# Square-root-logarithmic uptake under a growing depletion barrier

**Result.** Let an adsorbed molecule become a singly charged anion by capturing a conduction electron from an n-type semiconductor. Under the premises below, and as long as no electrons return to the solid, the areal density $N$ of anions obeys

$$\frac{dN}{dt}=r_0\exp\left(-\frac{N^2}{N_c^2}\right),\qquad N_c^2=\frac{2\varepsilon N_DkT}{q^2},\tag{1}$$

where $r_0$ is the initial rate. For $r_0t/N_c\to\infty$,

$$N\simeq N_c\sqrt{\ln\frac{r_0t}{N_c}}.\tag{2}$$

This growth is slower than the Elovich logarithm. If electrons can return, the uptake ends when the adsorbate level is in equilibrium with the bulk Fermi level.

**Conventions.** $q>0$ is the elementary charge, $k$ is Boltzmann's constant and $T$ is the temperature. The sign $\simeq$ means that the ratio of the two sides tends to 1 in the stated limit. The reduced uptake and time are $x=N/N_c$ and $\tau=r_0t/N_c$.

**Premises.**

1. The semiconductor fills $z>0$. It has permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ along $z$, a uniform density $N_D$ of immobile, fully ionised donors, and no holes.
2. The anions form a uniform sheet of charge $-qN$ at $z=0$. There is no other surface charge and no field in the gas, and $N=0$ at $t=0$.
3. The conduction electrons are nondegenerate and remain in equilibrium with the bulk.
4. The gas holds the neutral adsorbed molecules at a fixed areal density $N_0$, independent of $N$. Each captures an electron at the rate $\gamma n_s$, where $n_s$ is the electron density at the surface and $\gamma$ is a constant.
5. In the depletion approximation, the space charge is $qN_D$ in a layer $0<z<w$ and zero beyond it.

## Problem 1. The barrier and the rate law

Show that the anions raise the conduction-band edge at the surface by $qV_s=kTx^2$, and that Eq. (1) holds with $r_0=\gamma N_0N_D$.

**Solution.** Overall neutrality requires $N_Dw=N$. In the layer, Poisson's equation for the potential is $\phi''=-qN_D/\varepsilon$. With $\phi=\phi'=0$ at $z=w$, its solution is

$$\phi(z)=-\frac{qN_D}{2\varepsilon}(w-z)^2 .$$

An electron has potential energy $-q\phi$, so the barrier at the surface is

$$qV_s=\frac{q^2N_Dw^2}{2\varepsilon}=\frac{q^2N^2}{2\varepsilon N_D}=kTx^2.\tag{3}$$

The barrier is quadratic in $N$ because the surface field and the layer width are each proportional to $N$. Premise 3 gives $n_s=N_De^{-qV_s/kT}=N_De^{-x^2}$. Premise 4 gives $dN/dt=\gamma N_0n_s$, which is Eq. (1) with $r_0=\gamma N_0N_D$.

## Problem 2. The uptake at long times

Integrate Eq. (1). With $L=\ln\tau$, show that for $\tau\to\infty$

$$x^2=L+\tfrac12\ln(4L)+o(1),\tag{4}$$

where $o(1)$ denotes a term that tends to zero, and deduce Eq. (2).

**Solution.** In reduced variables Eq. (1) reads $dx/d\tau=e^{-x^2}$. Separating the variables and integrating the exponential series term by term gives

$$\tau(x)=\int_0^xe^{u^2}\,du=\sum_{n=0}^{\infty}\frac{x^{2n+1}}{n!\,(2n+1)}.\tag{5}$$

For $t\to0$ the first term gives $N\simeq r_0t$. The integral is finite for every $x$ and increases without bound, so $x\to\infty$ as $\tau\to\infty$.

For large $x$, compare the integral with $e^{x^2}/(2x)$, whose derivative is $e^{x^2}[1-1/(2x^2)]$. The ratio of the two derivatives tends to 1, and both functions diverge. By l'Hôpital's rule,

$$\tau\simeq\frac{e^{x^2}}{2x}.\tag{6}$$

Taking logarithms gives $L=x^2-\ln(2x)+o(1)$. Division by $x^2$ shows that $L/x^2\to1$, which is Eq. (2). It follows that $\ln(2x)=\tfrac12\ln(4L)+o(1)$, and substitution gives Eq. (4).

## Problem 3. Comparison with the Elovich law

A barrier linear in $N$ gives the Elovich equation $dN/dt=r_Ee^{-N/N_E}$, with positive constants $r_E$ and $N_E$. Show that its uptake per unit of $\ln t$ tends to a constant, whereas that of Eq. (1) tends to zero.

**Solution.** With $N(0)=0$, separation of the variables in the Elovich equation gives

$$N=N_E\ln\left(1+\frac{r_Et}{N_E}\right),$$

so $dN/d\ln t\to N_E$. For Eq. (1), use of Eq. (6) gives

$$\frac{dN}{d\ln t}=N_c\,\tau e^{-x^2}\simeq\frac{N_c^2}{2N}\to0.\tag{7}$$

The ratio of the uptake (2) to the Elovich uptake falls as $(\ln t)^{-1/2}$, whatever the constants. By Eq. (7), it is $N^2$ that has a constant limiting slope against $\ln t$, and this slope is $N_c^2$.

The two laws are related locally. For any fixed $x_1=N_1/N_c$,

$$e^{-x^2}=e^{x_1^2}\,e^{-2x_1x}\,e^{-(x-x_1)^2}.$$

For $|x-x_1|\ll1$ the last factor is close to 1, and Eq. (1) takes the Elovich form with $N_E=N_c^2/(2N_1)$. This apparent constant decreases as the uptake proceeds.

## Problem 4. Mobile electrons in the space charge

Drop premise 5 and keep the electron density in Poisson's equation. Show that the time needed to reach a given $N$ increases by a factor between 1 and $e$, and that Eq. (2) still holds.

**Solution.** Put $y=-q\phi/kT$, so that the electron density is $N_De^{-y}$. Poisson's equation becomes

$$y''=\frac{q^2N_D}{\varepsilon kT}\left(1-e^{-y}\right).$$

Multiply by $y'$ and integrate from the bulk, where $y=y'=0$:

$$\tfrac12y'^2=\frac{q^2N_D}{\varepsilon kT}\left(y-1+e^{-y}\right).$$

Gauss's law gives $y'(0)=-q^2N/(\varepsilon kT)$. The surface value $y_s=y(0)$ therefore satisfies

$$x^2=y_s-1+e^{-y_s}.$$

Hence $y_s-x^2=1-e^{-y_s}$ lies between 0 and 1. The rate $r_0e^{-y_s}$ is lower than that of Eq. (1) by a factor between 1 and $e$, and the time is longer by a factor in the same range.

This adds at most 1 to $\ln\tau$, which leaves the limit (2) unchanged. For $x\to\infty$ the factor tends to $e$, which lowers the right side of Eq. (4) by 1. The remaining problems use premise 5 again.

## Problem 5. Reverse transfer ends the growth

Let each anion return its electron at a constant rate $k_e$ and rejoin the neutral population. The adsorbate level $E_s$ lies at a fixed depth $E_A$ below the conduction-band edge at the surface. Statistical weights are included in $E_s$, so that in equilibrium $N/N_0=e^{(E_F-E_s)/kT}$, where $E_F$ is the Fermi level. Show that the uptake tends to $N_{\rm eq}=N_cx_{\rm eq}$ with a final relaxation time $t_{\rm rel}$, where

$$x_{\rm eq}^2=\tfrac12W_0(2K^2),\qquad K=\frac{r_0}{k_eN_c},\qquad t_{\rm rel}=\frac{1}{k_e(1+2x_{\rm eq}^2)}.\tag{8}$$

Here $W_0$ is the principal branch of the Lambert function, the inverse of $s\mapsto se^s$. Find the time range in which Eq. (2) applies.

**Solution.** With $n_C$ the effective density of states of the conduction band, $n_s=n_Ce^{(E_F-E_s-E_A)/kT}$. Detailed balance requires $\gamma N_0n_s=k_eN$ in equilibrium, so

$$k_e=\gamma n_Ce^{-E_A/kT}.\tag{9}$$

The rate law $dN/dt=r_0e^{-x^2}-k_eN$ becomes

$$\frac{dx}{d\tau}=e^{-x^2}\,[1-\rho(x)],\qquad \rho(x)=\frac{xe^{x^2}}{K}=\frac{N}{N_0}\,e^{(E_s-E_F)/kT}.$$

The ratio $\rho$ of reverse to forward rate increases monotonically from zero without bound, so $\rho=1$ has one root. By the last expression, the balance of the two rates and the equilibration of the level with $E_F$ are the same condition. Squaring and doubling $xe^{x^2}=K$ gives $2x^2e^{2x^2}=2K^2$, which is solved by the $x_{\rm eq}$ of Eq. (8).

The derivative of the net rate with respect to $N$ is $-2xr_0e^{-x^2}/N_c-k_e$. At equilibrium $r_0e^{-x^2}=k_eN_cx$, so the derivative equals $-k_e(1+2x_{\rm eq}^2)=-1/t_{\rm rel}$. A small deviation from $N_{\rm eq}$ therefore decays as $e^{-t/t_{\rm rel}}$.

The reduced time needed to reach $x<x_{\rm eq}$ is now

$$\tau_r(x)=\int_0^x\frac{e^{u^2}\,du}{1-\rho(u)},\qquad \tau(x)\le\tau_r(x)\le\frac{\tau(x)}{1-\rho(x)},\tag{10}$$

where the bounds follow from $0\le\rho(u)\le\rho(x)$. Equation (5) thus holds while $\rho\ll1$. For large $x$, Eq. (6) gives $\rho\simeq2x^2k_et$, with $t$ the time without return, and $2x^2k_et$ is less than $t/t_{\rm rel}$. The square-root-logarithmic law therefore applies in the range

$$N_c/r_0\ll t\ll t_{\rm rel}.$$

## Problem 6. Oxygen on tin dioxide

Model the uptake of O₂ on the (001) face of rutile SnO₂ at 450 K by the single assumed step $\mathrm{O_2(ads)}+e^-\rightleftharpoons\mathrm{O_2^-(ads)}$. The field then lies along the $c$ axis.

Use two compiled values, both assumed to hold at this temperature. The static dielectric constant along $c$ is 9.58 (Wang 2024), and the lattice constant is $a$ = 4.73735 Å (room temperature; Hiroi 2015). The other parameters are assumed:

- $N_D$ = 1 × 10¹⁷ cm⁻³ and $n_C$ = 1 × 10¹⁹ cm⁻³;
- $N_0$ = 1 × 10¹⁰ cm⁻² and $\gamma$ = 1 × 10⁻¹⁰ cm³/s;
- $E_A$ = 1.2 eV.

Find the course of the uptake and its final value in this model.

**Solution.** Problem 1 gives $N_c$ = 2.03 × 10¹¹ cm⁻² and $r_0$ = 1.0 × 10¹⁷ cm⁻² s⁻¹, so $N_c/r_0$ = 2.03 × 10⁻⁶ s. Equation (9) gives $k_e$ = 3.64 × 10⁻⁵ s⁻¹. From Eq. (8), $K$ = 1.36 × 10¹⁰, $x_{\rm eq}$ = 4.67 and $t_{\rm rel}$ = 617 s. The two limits of the time range are 8.5 decades apart.

The table lists the barrier from Eq. (3) and the times from Eqs. (5) and (10). The last two columns are the estimates of $x$ from Eqs. (2) and (4), evaluated at the time without return.

| $x$ | $N$ (cm⁻²) | $qV_s$ (eV) | $t$ without return (s) | $t$ with return (s) | $\sqrt L$ | $\sqrt{L+\frac12\ln4L}$ |
|---|---|---|---|---|---|---|
| 2 | 4.05 × 10¹¹ | 0.155 | 3.33 × 10⁻⁵ | 3.33 × 10⁻⁵ | 1.67 | 2.002 |
| 3 | 6.08 × 10¹¹ | 0.349 | 0.00293 | 0.00293 | 2.70 | 2.993 |
| 4 | 8.11 × 10¹¹ | 0.620 | 2.33 | 2.33 | 3.74 | 3.996 |
| 4.5 | 9.12 × 10¹¹ | 0.785 | 144 | 161 | 4.25 | 4.497 |

Equation (2) falls short by 16 % in the first row and by 5.5 % in the last. Equation (4) gives $x$ to within 1 % in all four rows.

Time runs on a logarithmic axis in the plot, which shows the uptake without return at 450 K for the parameters above. Equation (4) is barely distinguishable from the full result (5) and Eq. (2) lies slightly below it, whereas the Elovich law of Problem 3, matched in uptake and rate at $x_1$ = 2, climbs increasingly far above it. The curve of Eq. (5) crosses $x_{\rm eq}$ = 4.67 near $t_{\rm rel}$ = 617 s, so it no longer applies there if electrons can return.

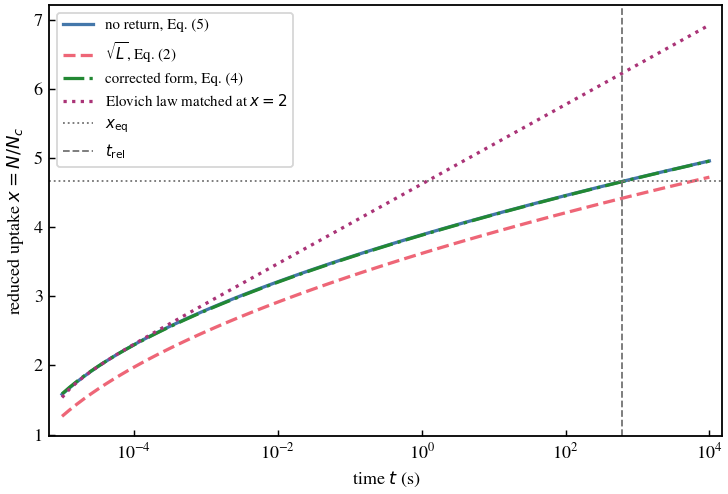

Without return, doubling the uptake from $x$ = 2 to $x$ = 4 multiplies the elapsed time by 7.0 × 10⁴. Over this interval the slope (7), expressed per decade of time, drops from 1.4 × 10¹¹ to 6.0 × 10¹⁰ cm⁻². Reverse transfer lengthens the time by 0.13 % at $x$ = 4 and by 12 % at $x$ = 4.5.

The uptake of the model ends at $N_{\rm eq}$ = 9.46 × 10¹¹ cm⁻², with a barrier of 0.845 eV and a depletion width of 94.6 nm. This corresponds to $N_{\rm eq}a^2$ = 0.0021 anions per surface unit cell. The surface thus passivates itself electronically while fewer than one cell in a hundred carries an anion.